## Linear dichroism of a uniaxial crystal in the electric-dipole approximation

Let linearly polarized X-rays be absorbed by a crystal with a symmetry axis $\mathbf c$ of order 3 or higher, such as wurtzite GaN at the N K edge. Let $\theta$ be the angle between the polarization and $\mathbf c$. At each photon energy the absorption cross section is

$$
\sigma(\theta)=\sigma_{\rm iso}+(\sigma_\parallel-\sigma_\perp)\,\frac{3\cos^2\theta-1}{3},\qquad 
\sigma_{\rm iso}=\frac{\sigma_\parallel+2\sigma_\perp}{3}, \tag{1}
$$

where $\sigma_\parallel=\sigma(0)$ and $\sigma_\perp=\sigma(\pi/2)$. Two derivations follow. The first uses the symmetry of a tensor, the second the selection rules of transition amplitudes.

### Definitions and common premises

The unit vector $\mathbf e$, with $\mathbf e^*\!\cdot\mathbf e=1$, is the polarization of the field inside the crystal. It is real for linear polarization. The $z$ axis lies along $\mathbf c$. The field is weak, so that Fermi's golden rule applies, and its spatial variation is dropped from the transition operator (E1 approximation). The operator is then $\mathbf e\cdot\mathbf V$, where $\mathbf V$ is the total velocity operator of the electrons. The ground state $|g\rangle$ is taken as nondegenerate. With final states $|f\rangle$ and the fine-structure constant $\alpha$,

$$
\sigma(\mathbf e)=\sum_{ij}e_i^*\,\sigma_{ij}\,e_j,\qquad
\sigma_{ij}=\frac{4\pi^2\alpha\hbar}{\omega}\sum_f\langle g|V_i|f\rangle\langle f|V_j|g\rangle\,\delta(E_f-E_g-\hbar\omega). \tag{2}
$$

The space group contains an operation made of a rotation $R$ by $\varphi=2\pi/n$ about $\mathbf c$, with $n=3$, 4 or 6, and possibly a translation. The crystal has periodic boundary conditions compatible with this operation. A unitary operator $G$ represents it and commutes with the Hamiltonian. Since $\mathbf V$ is a vector that does not depend on the origin, the translation drops out:

$$
G^\dagger V_iG=\sum_jR_{ij}V_j . \tag{3}
$$

A screw axis therefore acts like a rotation axis. For a rotoinversion axis, $R$ is replaced by $-R$.

### First derivation: invariance of the absorption tensor

**Reduction to a symmetric tensor.** The components of $\mathbf V$ are Hermitian, so (2) gives $\sigma_{ij}^*=\sigma_{ji}$. Hence $\sigma=S+iA$, with $S$ real symmetric and $A$ real antisymmetric. For real $\mathbf e$ the sum $\sum_{ij}e_iA_{ij}e_j$ changes sign when $i$ and $j$ are exchanged, and so it vanishes:

$$
\sigma(\mathbf e)=\mathbf e^{T}S\,\mathbf e .
$$

The antisymmetric part, which has rank 1, drops out. The symmetric part splits into a multiple of the unit matrix (rank 0) and a traceless symmetric matrix (rank 2).

**Invariance.** Because $|g\rangle$ is nondegenerate, $G|g\rangle$ equals $|g\rangle$ up to a phase. The states $G|f\rangle$ form another complete set with the same energies. Using them in (2), and then (3), gives

$$
\sigma_{ij}=\sum_{kl}R_{ik}R_{jl}\,\sigma_{kl},\qquad\text{so}\qquad S=RSR^{T}, \tag{4}
$$

since $R$ is real. Replacing $R$ by $-R$ leaves (4) unchanged.

**Solution.** Arrange the components of $S$ that could break axial symmetry in two pairs,

$$
\mathbf u=\begin{pmatrix}S_{xz}\\S_{yz}\end{pmatrix},\qquad
\mathbf d=\begin{pmatrix}(S_{xx}-S_{yy})/2\\S_{xy}\end{pmatrix}.
$$

Multiplying out $RSR^T$ shows that $\mathbf u$ turns by $\varphi$ and $\mathbf d$ by $2\varphi$. Invariance requires that neither changes. For a plane rotation $\rho(\beta)$ by an angle $\beta$,

$$
\det[\rho(\beta)-1]=2-2\cos\beta ,
$$

which is nonzero unless $\beta$ is a multiple of $2\pi$. For $n\ge3$ both $\varphi=2\pi/n$ and $2\varphi=4\pi/n$ lie strictly between 0 and $2\pi$. Hence $\mathbf u=\mathbf d=0$. For $n=2$ the angle $2\varphi$ is $2\pi$, so (4) leaves $\mathbf d$ free; this is why the order must be at least 3.

What remains is $S_{xx}=S_{yy}=\sigma_\perp$ and $S_{zz}=\sigma_\parallel$, or

$$
S=\sigma_\perp\,1+(\sigma_\parallel-\sigma_\perp)\,\mathbf c\mathbf c^T ,
$$

with $\mathbf c$ a unit vector. Since $\mathbf e\cdot\mathbf c=\cos\theta$,

$$
\sigma(\theta)=\sigma_\perp+(\sigma_\parallel-\sigma_\perp)\cos^2\theta .
$$

The rank-0 part is $\tfrac13\operatorname{tr}S=(\sigma_\parallel+2\sigma_\perp)/3=\sigma_{\rm iso}$. Inserting $\sigma_\perp=\sigma_{\rm iso}-(\sigma_\parallel-\sigma_\perp)/3$ gives (1).

**Magic angle.** The rank-2 term vanishes for $3\cos^2\theta=1$, whatever the value of $\sigma_\parallel-\sigma_\perp$. Between 0 and $\pi/2$ this has one solution,

$$
\theta_m=\arccos\frac{1}{\sqrt3},
$$

which is 54.74°.

**Cubic groups.** A cubic group has threefold axes in several directions. Let $\mathbf c$ lie along one of them and let $R'$ be a threefold rotation about another. Invariance under $R'$ requires

$$
(\sigma_\parallel-\sigma_\perp)\left[(R'\mathbf c)(R'\mathbf c)^T-\mathbf c\mathbf c^T\right]=0 .
$$

The bracket vanishes only if $R'\mathbf c=\pm\mathbf c$. The plus sign would place $\mathbf c$ on the axis of $R'$, and the minus sign would require an eigenvalue $-1$, which a threefold rotation lacks. Hence $\sigma_\parallel=\sigma_\perp$, and the absorption of linearly polarized light is isotropic.

### Second derivation: transition amplitudes that do not interfere

**Spherical components.** Define

$$
V_0=V_z,\qquad V_{\pm1}=\mp\frac{V_x\pm iV_y}{\sqrt2}.
$$

For real $\mathbf e=(\sin\theta\cos\chi,\ \sin\theta\sin\chi,\ \cos\theta)$ the transition operator becomes

$$
\mathbf e\cdot\mathbf V=\sum_{m=-1}^{1}a_mV_m,\qquad a_0=\cos\theta,\qquad a_{\pm1}=\mp\frac{\sin\theta}{\sqrt2}\,e^{\mp i\chi}. \tag{5}
$$

**Selection rule.** From (3), $G^\dagger V_mG=e^{im\varphi}V_m$, and therefore $GV_mG^\dagger=e^{-im\varphi}V_m$. Since $G$ commutes with the Hamiltonian, the final states of each energy can be chosen as eigenstates of $G$. Let $G|f\rangle=\lambda_f|f\rangle$ and $G|g\rangle=\lambda_g|g\rangle$, where both eigenvalues have modulus 1. Then

$$
\langle f|V_m|g\rangle=\langle f|G^\dagger\,(GV_mG^\dagger)\,G|g\rangle=\lambda_f^*\lambda_g\,e^{-im\varphi}\,\langle f|V_m|g\rangle .
$$

A nonzero amplitude requires $\lambda_f=\lambda_g e^{-im\varphi}$. For a rotoinversion the right-hand side gains a factor $-1$ that is the same for all $m$.

**No interference.** Suppose two components $m\neq m'$ reach the same $|f\rangle$. Then $e^{-i(m-m')\varphi}=1$, so $n$ divides $m-m'$. But $|m-m'|$ is 1 or 2, which is impossible for $n\ge3$. Each final state is thus reached by at most one component, and $|\langle f|\mathbf e\cdot\mathbf V|g\rangle|^2$ contains no cross terms. With the channel cross sections

$$
\sigma_m=\frac{4\pi^2\alpha\hbar}{\omega}\sum_f|\langle f|V_m|g\rangle|^2\,\delta(E_f-E_g-\hbar\omega)\ \ge 0 ,
$$

equation (5) yields

$$
\sigma(\theta)=\sum_m|a_m|^2\sigma_m=\sigma_0\cos^2\theta+\frac{\sigma_{+1}+\sigma_{-1}}{2}\sin^2\theta .
$$

The azimuth $\chi$ has disappeared. Setting $\theta=0$ and $\theta=\pi/2$ identifies $\sigma_\parallel=\sigma_0$ and $\sigma_\perp=(\sigma_{+1}+\sigma_{-1})/2$.

**Separation by rank.** With the Legendre polynomial $P_2=(3\cos^2\theta-1)/2$, the channel weights are

$$
|a_0|^2=\frac{1+2P_2}{3},\qquad |a_{\pm1}|^2=\frac{1-P_2}{3}.
$$

Therefore

$$
\sigma(\theta)=\frac{\sigma_0+\sigma_{+1}+\sigma_{-1}}{3}+\frac{2\sigma_0-\sigma_{+1}-\sigma_{-1}}{3}\,P_2
=\sigma_{\rm iso}+\frac23(\sigma_\parallel-\sigma_\perp)P_2 ,
$$

which is (1). The mean of $P_2$ over the sphere is zero, so $\sigma_{\rm iso}$ is also the average of $\sigma$ over all directions of $\mathbf e$.

**Magic angle.** At $P_2=0$ each of the three channels has weight $1/3$. This is the condition $\cos^2\theta=1/3$, and the cross section equals the mean of the three channels.

**Cubic groups.** Take $\mathbf c$ along the body diagonal $[111]$. Polarization along another body diagonal must give the same cross section $\sigma_\parallel$, because a symmetry rotation connects the two lines. The angle between them has $\cos^2\theta=1/9$. Subtracting (1) at this angle from (1) at $\theta=0$ gives

$$
0=\left(\frac23+\frac29\right)(\sigma_\parallel-\sigma_\perp),
$$

so $\sigma_\parallel=\sigma_\perp$.

### What each route assumes

Both routes rest on the E1 operator, the golden rule, linear polarization, a nondegenerate ground state and a symmetry element of order at least 3.

The **first route** uses the final states merely to establish (4). Everything after that step follows from two properties: $\sigma$ is Hermitian, and it is invariant under $R$. The result therefore also holds for an initial mixture of states, provided that the mixture leaves the summed tensor invariant. No final state has to be labelled.

The **second route** requires that $|g\rangle$ and each $|f\rangle$ be eigenstates of $G$. In return it resolves the cross section into channels. It shows that linear light measures the sum $\sigma_{+1}+\sigma_{-1}$ and not the difference. Since no channel is negative, it also bounds the dichroism wherever $\sigma_{\rm iso}>0$:

$$
-\frac32\le\frac{\sigma_\parallel-\sigma_\perp}{\sigma_{\rm iso}}\le3 .
$$

The lower limit belongs to $\sigma_\parallel=0$, the upper one to $\sigma_\perp=0$.

All curves cross at the magic angle $\theta_m$, where the cross section equals $\sigma_{\rm iso}$ whatever the dichroism, and on either side of it the two limiting cases enclose the others. Plotted is $\sigma(\theta)/\sigma_{\rm iso}$ from (1), with the ratio of $\sigma_\parallel$ to $\sigma_\perp$ held fixed along each curve.

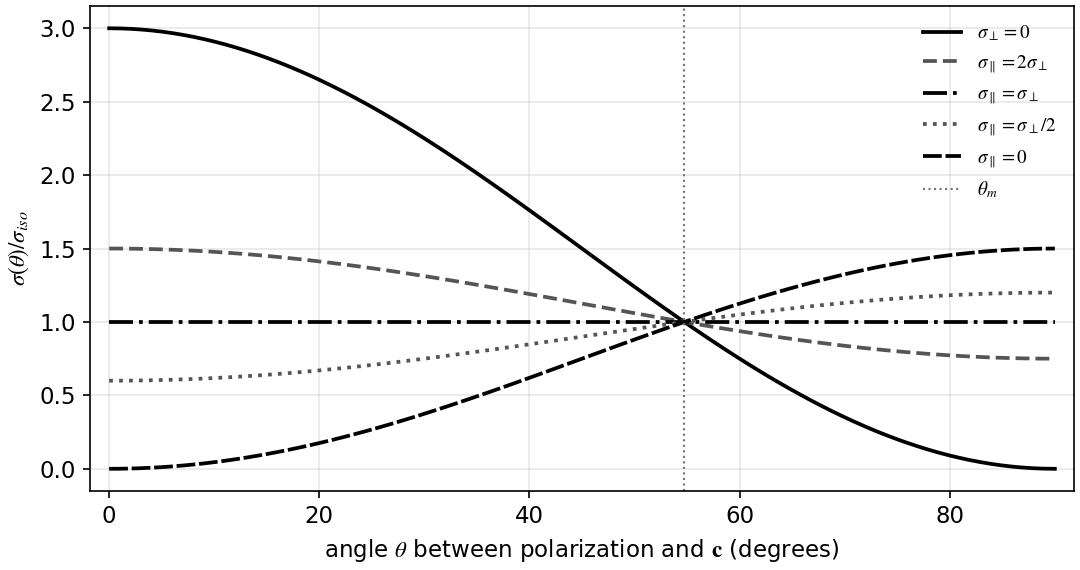

Neither route uses the sharpness of the delta function. It may be replaced by any real, non-negative line shape that depends on $E_f-E_g-\hbar\omega$.

### Application to the N K edge of wurtzite GaN

The wurtzite space group $P6_3mc$ has a sixfold screw axis along $\mathbf c$, so $n=6$ and (1) applies. Two spectra, $\sigma_\parallel(\omega)$ and $\sigma_\perp(\omega)$, determine the absorption for every linear polarization.

**A bond model.** Consider a model N site with four neighbours at the corners of an ideal tetrahedron, one of them along $\mathbf c$. The core state is a 1s function. In each of four incoherent channels the final state is, near the nucleus, a p orbital along a bond direction $\mathbf b_k$. The dipole amplitude is then proportional to $\mathbf e\cdot\mathbf b_k$. Let the axial bond have strength $w_c$ and the three others strength $w_b$:

$$
\sigma(\mathbf e)=w_c(\mathbf e\cdot\mathbf c)^2+w_b\sum_{k=1}^{3}(\mathbf e\cdot\mathbf b_k)^2 .
$$

The three inclined bonds have $\mathbf b_k\cdot\mathbf c=-1/3$ and are spaced by $2\pi/3$ in azimuth. Summation gives

$$
\sigma_\parallel=w_c+\frac{w_b}{3},\qquad \sigma_\perp=\frac{4w_b}{3},\qquad \sigma_\parallel-\sigma_\perp=w_c-w_b .
$$

The dichroism of this model measures the inequality of the axial and inclined bonds. For equal strengths it vanishes, as the cubic symmetry of the tetrahedron demands.

Assume the strengths $w_c=1.3$ and $w_b=1.0$ in relative units at one photon energy. The model then gives:

| Polarization | Cross section (relative units) |
|---|---|
| $\theta=0$ | 1.633 |
| $\theta=\theta_m$ | 1.433 |
| $\theta=\pi/2$ | 1.333 |

**Choice of geometry.** Let the wave inside the crystal be transverse and travel at an angle $\beta$ to $\mathbf c$, with $\mathbf e$ in the plane of the beam and $\mathbf c$. Then $\theta=\pi/2-\beta$, and the magic angle is reached at $\beta=35.26$°.

**Incomplete polarization.** Suppose that a fraction $p$ of the intensity has this polarization, while the rest is polarized perpendicular to the plane and adds incoherently. The rest is absorbed with $\sigma_\perp$, so

$$
p\,\sigma(\theta)+(1-p)\,\sigma_\perp=\sigma_{\rm iso}+(\sigma_\parallel-\sigma_\perp)\left(p\cos^2\theta-\frac13\right).
$$

The isotropic value now appears at $\cos^2\theta=1/(3p)$, which has a solution for $p\ge1/3$. For an assumed $p=0.9$ the angle moves to $\theta=52.51$°. If $\theta$ is left at $\theta_m$, the result deviates from $\sigma_{\rm iso}$ by $-(1-p)(\sigma_\parallel-\sigma_\perp)/3$. In the bond model this is −0.70 percent of $\sigma_{\rm iso}$.